# Finding the direction of an in-plane exchange field

In a ferromagnet without inversion symmetry, the levels at $\mathbf k$ and $-\mathbf k$ may differ. The way this difference varies around a circle in $\mathbf k$ space reveals where the exchange field points.

Consider a tight-binding model of a square bilayer, with one orbital per layer and lattice constant 1:

$$H=\varepsilon+w\,\tau_x+\tau_z\,(u+\alpha\,\mathbf g\cdot\boldsymbol\sigma)+\mathbf h\cdot\boldsymbol\sigma,\qquad \mathbf g=(\sin k_y,-\sin k_x,0).$$

Here $\tau$ and $\sigma$ are Pauli matrices for layer and spin, $\varepsilon$ and $w$ are the in-plane and interlayer hopping terms, both even in $\mathbf k$, and $\alpha$ is the spin-orbit strength. The potential $\pm u$ on the two layers breaks inversion, and $\mathbf h$ is the exchange field, here in the plane.

Suppose that $\mathbf g\perp\mathbf h$. A half turn of the spins about $\mathbf h$ then reverses $\mathbf g\cdot\boldsymbol\sigma$ and leaves $\mathbf h\cdot\boldsymbol\sigma$ alone. It turns $H(\mathbf k)$ into $H(-\mathbf k)$, so the two spectra coincide. Let $\theta$ be the angle of $\mathbf k$ and $\varphi$ that of $\mathbf h$. For small $|\mathbf k|$,

$$\mathbf g\cdot\mathbf h\approx|\mathbf k|\,h\sin(\theta-\varphi),$$

and the coincidence occurs where $\mathbf k$ lies along the axis of $\mathbf h$. Panel (a), with known $\mathbf h$, serves as calibration; panel (b) holds the unknown.

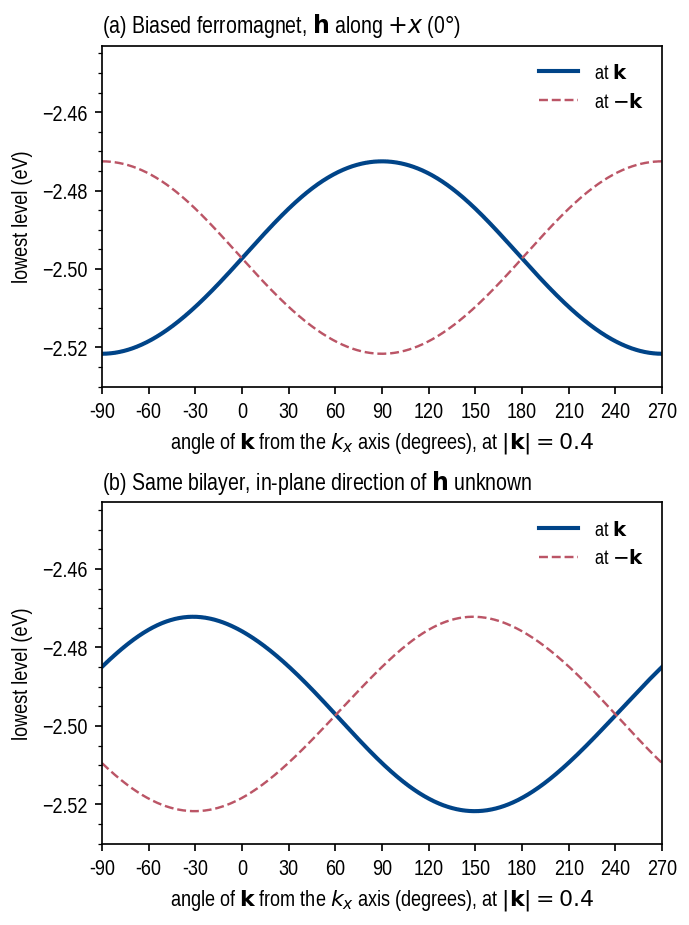

The two crossings in (b) give the axis of $\mathbf h$, but not yet its sense. For that, use the slope. In (a), the solid curve rises through the crossing at $\theta=\varphi$ and falls through the one half a turn away. Find the crossing in (b) where the solid curve rises: its angle is $\varphi$. Both components of $\mathbf h$ turn out to be negative, with $|h_y|$ about 1.7 times $|h_x|$.

The calibration is indispensable for this last step. Time reversal gives $E(\mathbf k;\mathbf h)=E(-\mathbf k;-\mathbf h)$, while exchanging the layers gives $E(\mathbf k;u)=E(-\mathbf k;-u)$. Reversing the field and reversing the bias therefore have the same effect on the plot: solid and dashed curves change places. The axis can be found without knowing the sign of $u$; the sense cannot.

Crossings also make better markers than maxima. The curves are up to about 50 meV apart, so near a crossing their separation grows as $50\sin\delta$ meV, where $\delta$ is the angular distance from it. An energy resolution of 1 meV locates the crossing to about $1^\circ$. Near a maximum, a single curve falls by only about $25(1-\cos\delta)$ meV, and the same resolution leaves an uncertainty of some $16^\circ$ on either side. At $|\mathbf k|=0.4$, replacing the sines in $\mathbf g$ by their arguments shifts a crossing by less than half a degree. If that matters, the exact condition is $h_x\sin k_y=h_y\sin k_x$.

The size of the oscillation carries different information. When $h$ is well above $\alpha|\mathbf g|$, the spin of the lowest state is nearly opposite to $\mathbf h$. Its layer polarization is $\langle\tau_z\rangle\approx-u/\sqrt{w^2+u^2}$. To first order in $\alpha$, the part of its energy that is odd in $\mathbf k$ is therefore

$$E_{\rm odd}\approx\frac{u\,\alpha}{\sqrt{w^2+u^2}}\;\mathbf g\cdot\hat{\mathbf h},\qquad \hat{\mathbf h}=\mathbf h/h.$$

Only the direction of the field enters. With $u=\alpha=h=0.3$ eV, $w=1.39$ eV and $|\mathbf g|=0.389$, the greatest separation of the curves should be $2E_{\rm odd}=0.049$ eV, in agreement with the plot. A stronger exchange field would hardly widen the oscillation; it would lower both curves together, by nearly the increase in $h$. The strength of the field is thus to be sought in the height of the crossings, and its direction in their angle. Compare that height in the two panels: it tells you whether the field has changed in strength as well as turned.